Dear colleague,

Two electrons in a parabolic silicon dot have a triplet state that can be written down in closed form when the confinement quantum is one third of an effective Hartree. It gives you an energy and a wave function against which a two-electron solver can be tested. I derive it below for every angular momentum $m$ and then put in silicon parameters for $|m|=1$.

\textbf{Premises and units.} The electrons move in a plane, with an isotropic effective mass $m_*$, in the potential $m_*\omega_0^2r^2/2$. They repel each other through the Coulomb potential with relative dielectric constant $\kappa$. Both occupy one and the same valley state. There is no magnetic field and no spin--orbit coupling. The Hamiltonian is
\begin{equation}
H=\sum_{i=1}^{2}\left(-\frac{\hbar^2}{2m_*}\nabla_i^2+\frac{m_*\omega_0^2}{2}r_i^2\right)+\frac{e^2}{4\pi\varepsilon_0\kappa\,|\mathbf r_1-\mathbf r_2|}.
\label{eq:H}
\end{equation}
I measure lengths in effective Bohr radii $a_*$ and energies in effective Hartrees $E_*$,
\begin{equation}
a_*=\frac{4\pi\varepsilon_0\kappa\hbar^2}{m_*e^2},\qquad
E_*=\frac{\hbar^2}{m_*a_*^2}=\frac{e^2}{4\pi\varepsilon_0\kappa a_*},\qquad
w=\frac{\hbar\omega_0}{E_*}.
\label{eq:units}
\end{equation}
The oscillator term then has the coefficient $m_*\omega_0^2a_*^2/(2E_*)=w^2/2$, because $m_*a_*^2=\hbar^2/E_*$. Hence
\begin{equation}
\frac{H}{E_*}=\sum_{i=1}^{2}\left(-\frac12\nabla_i^2+\frac{w^2}{2}r_i^2\right)+\frac{1}{|\mathbf r_1-\mathbf r_2|}.
\label{eq:Hred}
\end{equation}

\textbf{Separating the centre of mass.} Let $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$. The chain rule gives $\nabla_{1}=\frac12\nabla_R+\nabla_r$ and $\nabla_2=\frac12\nabla_R-\nabla_r$. The cross terms cancel in the sum of squares:
\begin{equation}
\nabla_1^2+\nabla_2^2=\frac12\nabla_R^2+2\nabla_r^2,\qquad
r_1^2+r_2^2=2R^2+\frac12r^2.
\end{equation}
The Hamiltonian is therefore a sum of two commuting parts,
\begin{equation}
\frac{H}{E_*}=\left(-\frac14\nabla_R^2+w^2R^2\right)+\left(-\nabla_r^2+\frac{w^2}{4}r^2+\frac1r\right).
\label{eq:sep}
\end{equation}
The first part is a two-dimensional isotropic oscillator with quantum $w$. Its ground state is $e^{-wR^2}$ and its ground energy is $w$, as direct differentiation confirms:
\begin{equation}
-\frac14\nabla_R^2e^{-wR^2}=(w-w^2R^2)\,e^{-wR^2}.
\end{equation}
The second part contains the whole interaction. Call its eigenvalue $\epsilon$.

\textbf{Reducing the relative equation.} The relative part is rotationally symmetric, so I write $M=|m|$ and
\begin{equation}
\psi(\mathbf r)=u(r)\,e^{im\varphi},\qquad u(r)=r^{M}f(r)\,e^{-wr^2/4}.
\label{eq:ansatz}
\end{equation}
The radial equation is
\begin{equation}
-u''-\frac{u'}{r}+\left(\frac{M^2}{r^2}+\frac{w^2r^2}{4}+\frac1r\right)u=\epsilon u .
\label{eq:radial}
\end{equation}
First set $u=r^Mg$. The terms in $M^2/r^2$ cancel and the derivative terms become $-r^M\left[g''+(2M+1)g'/r\right]$. Then set $g=f\,e^{-wr^2/4}$, for which
\begin{equation}
g'=\left(f'-\frac{wr}{2}f\right)e^{-wr^2/4},\qquad
g''=\left(f''-wrf'-\frac w2f+\frac{w^2r^2}{4}f\right)e^{-wr^2/4}.
\end{equation}
The quadratic potential cancels against the last term of $g''$. The terms in $f$ without a power of $r$ add up to $\frac w2+(2M+1)\frac w2=(M+1)w$. What remains is
\begin{equation}
-f''-\frac{2M+1}{r}f'+wrf'+(M+1)w\,f+\frac fr=\epsilon f .
\label{eq:f}
\end{equation}
Without the interaction term $f/r$, the constant $f=1$ solves this equation with $\epsilon=(M+1)w$. With the interaction a constant fails, since nothing balances $1/r$.

\textbf{A linear polynomial.} Try $f=1+cr$. Equation \eqref{eq:f} becomes
\begin{equation}
\frac{1-(2M+1)c}{r}+\left[(M+1)w+c-\epsilon\right]+c\left[(M+2)w-\epsilon\right]r=0 .
\end{equation}
Each power of $r$ must vanish separately. The power $r^{-1}$ fixes the slope, $c=1/(2M+1)$. As $c\neq0$, the power $r^{1}$ fixes the energy, $\epsilon=(M+2)w$. The power $r^0$ then requires $c=w$. The three conditions together give
\begin{equation}
w=\frac{1}{2M+1},\qquad \epsilon=(M+2)\,w=\frac{M+2}{2M+1},
\label{eq:cond}
\end{equation}
\begin{equation}
\psi_m(\mathbf r)=r^{|m|}\left(1+\frac{r}{2|m|+1}\right)e^{-wr^2/4}\,e^{im\varphi}.
\label{eq:state}
\end{equation}
For a linear $f$ with $f(0)\neq0$ the confinement is thus not free: each $M$ has one value of $w$. With the centre of mass in its ground state the total energy is
\begin{equation}
\frac{E}{E_*}=\epsilon+w=(M+3)\,w=\frac{M+3}{2M+1}.
\label{eq:total}
\end{equation}
The corresponding energy without interaction is $(M+2)w$. At these confinements the repulsion raises the energy by one oscillator quantum.

\textbf{Where the state sits in the spectrum.} Let $u_0$ be the radial part of \eqref{eq:state}. It is positive for $r>0$. Take a real radial function $\chi=u_0g$ that behaves as $r^{M'}$ with $M'\ge M$ at the origin and decays as a Gaussian times a power of $r$. Its energy integral with centrifugal term $M^2/r^2$ is
\begin{equation}
Q_M[\chi]=\int_0^\infty\left[\chi'^2+\left(\frac{M^2}{r^2}+\frac{w^2r^2}{4}+\frac1r\right)\chi^2\right]r\,dr .
\end{equation}
Insert $\chi'^2=u_0'^2g^2+u_0u_0'(g^2)'+u_0^2g'^2$ and integrate the middle term by parts. The boundary term is $r(u_0'/u_0)\chi^2$. It vanishes at infinity because $\chi$ decays as a Gaussian. It vanishes at the origin because $ru_0'/u_0\to M$ there, and either $M=0$ or $\chi(0)=0$. The integration by parts leaves $-\int u_0(ru_0')'g^2\,dr$, in which \eqref{eq:radial} replaces $(ru_0')'$. The potential terms cancel, and
\begin{equation}
Q_M[\chi]-\epsilon\int_0^\infty\chi^2r\,dr=\int_0^\infty u_0^2\,g'^2\,r\,dr\;\ge0 .
\label{eq:ground}
\end{equation}
The eigenfunctions of \eqref{eq:radial} with the same $M$ satisfy the conditions on $\chi$, so none of them lies below $\epsilon$. An eigenfunction with a larger $M'$ has the additional positive energy $(M'^2-M^2)\int\chi^2r^{-1}dr$, so it lies above $\epsilon$.

Two consequences follow. For $m=0$ we have $w=1$, and \eqref{eq:total} gives 3 effective Hartrees as the ground energy of the two-electron dot. For $|m|=1$ we have $w=1/3$, and no state with $|m|\ge1$ lies below $E=\frac43E_*$.

\textbf{Spin.} Exchanging the electrons leaves $\mathbf R$ unchanged and sends $\varphi$ to $\varphi+\pi$. The orbital function acquires the factor $(-1)^m$. The valley factor is symmetric, since both electrons share one valley state. The Pauli principle therefore pairs odd $m$ with the symmetric spin functions, which form the triplet. At $w=1/3$ the state with $|m|=1$ is the lowest triplet level of this model. It is sixfold degenerate, from two signs of $m$ and three spin projections.

\textbf{Mean values for $|m|=1$.} The radial function is $u_0=r(1+r/3)e^{-r^2/12}$. Define
\begin{equation}
J_n=\int_0^\infty r^ne^{-r^2/6}\,dr,\qquad J_{n+2}=3(n+1)J_n ,
\end{equation}
where the recursion is an integration by parts. With $s=\sqrt{6\pi}$ the starting values $J_0=s/2$ and $J_1=3$ give $J_2=3s/2$ and $J_3=18$. Expanding $(1+r/3)^2$ and applying the recursion yields
\begin{align}
\int_0^\infty u_0^2\,r\,dr&=J_3+\tfrac23J_4+\tfrac19J_5=6J_2+\tfrac73J_3=3(14+3s),\\
\int_0^\infty u_0^2\,dr&=J_2+\tfrac23J_3+\tfrac19J_4=2J_2+\tfrac23J_3=3(4+s),\\
\int_0^\infty u_0^2\,r^3\,dr&=J_5+\tfrac23J_6+\tfrac19J_7=18(5J_2+2J_3)=27(24+5s).
\end{align}
Division by the norm gives
\begin{equation}
\left\langle\frac1r\right\rangle=\frac{4+s}{14+3s},\qquad
\langle r^2\rangle=\frac{9(24+5s)}{14+3s}.
\label{eq:means}
\end{equation}
The relative confinement energy is $w^2\langle r^2\rangle/4=\langle r^2\rangle/36$. As $\epsilon=1$, the relative kinetic energy is $1-\langle1/r\rangle-\langle r^2\rangle/36$.

The repulsion moves the most probable separation of the electrons outwards, from 3 to 3.50 effective Bohr radii. The curves show the radial density $u^2r$, normalized to unit area, for $|m|=1$ at the fixed confinement $w=1/3$, with $u=u_0$ for the interacting pair and $u=re^{-r^2/12}$ for the pair without interaction.

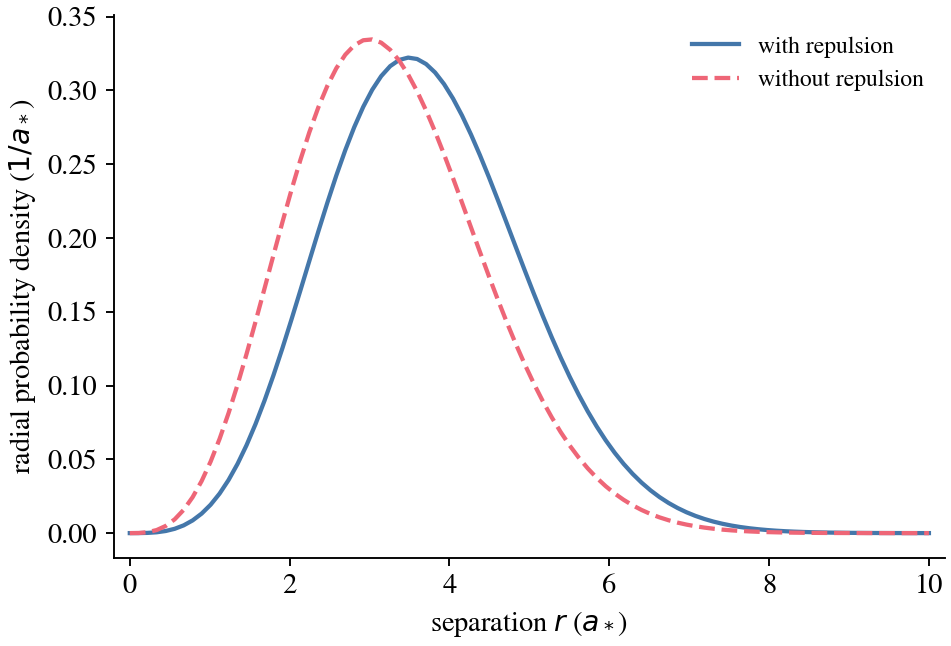

\textbf{Silicon numbers.} I take $\kappa=11.7$, the compiled value for silicon at 300 K listed by the Ioffe Institute, and an assumed in-plane mass $m_*=0.2\,m_e$. The energies and lengths that follow belong to this model dot. Equation \eqref{eq:units} gives $a_*=$ 3.10 nm and $E_*=$ 39.8 meV. The closed triplet thus requires
\begin{equation}
\hbar\omega_0=\frac{E_*}{3}=\text{13.3 meV}.
\end{equation}
The total energy, measured from the band edge of the plane at the potential minimum, divides as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Contribution & in $E_*$ & in meV\\
\hline
Relative kinetic energy & 0.269 & 10.67\\
Relative confinement energy & 0.423 & 16.81\\
Coulomb energy & 0.309 & 12.27\\
Centre of mass & 0.333 & 13.25\\
\hline
Total & 1.333 & 53.01\\
\hline
\end{tabular}
\end{center}

The root-mean-square separation of the electrons is $\sqrt{\langle r^2\rangle}\,a_*=$ 12.1 nm. The Coulomb energy in the table is smaller than the shift $\hbar\omega_0$ caused by the interaction. The difference, 0.98 meV, is the kinetic and confinement energy that the pair pays for moving apart. For your solver the target is a lowest triplet at 53.01 meV, which is four confinement quanta.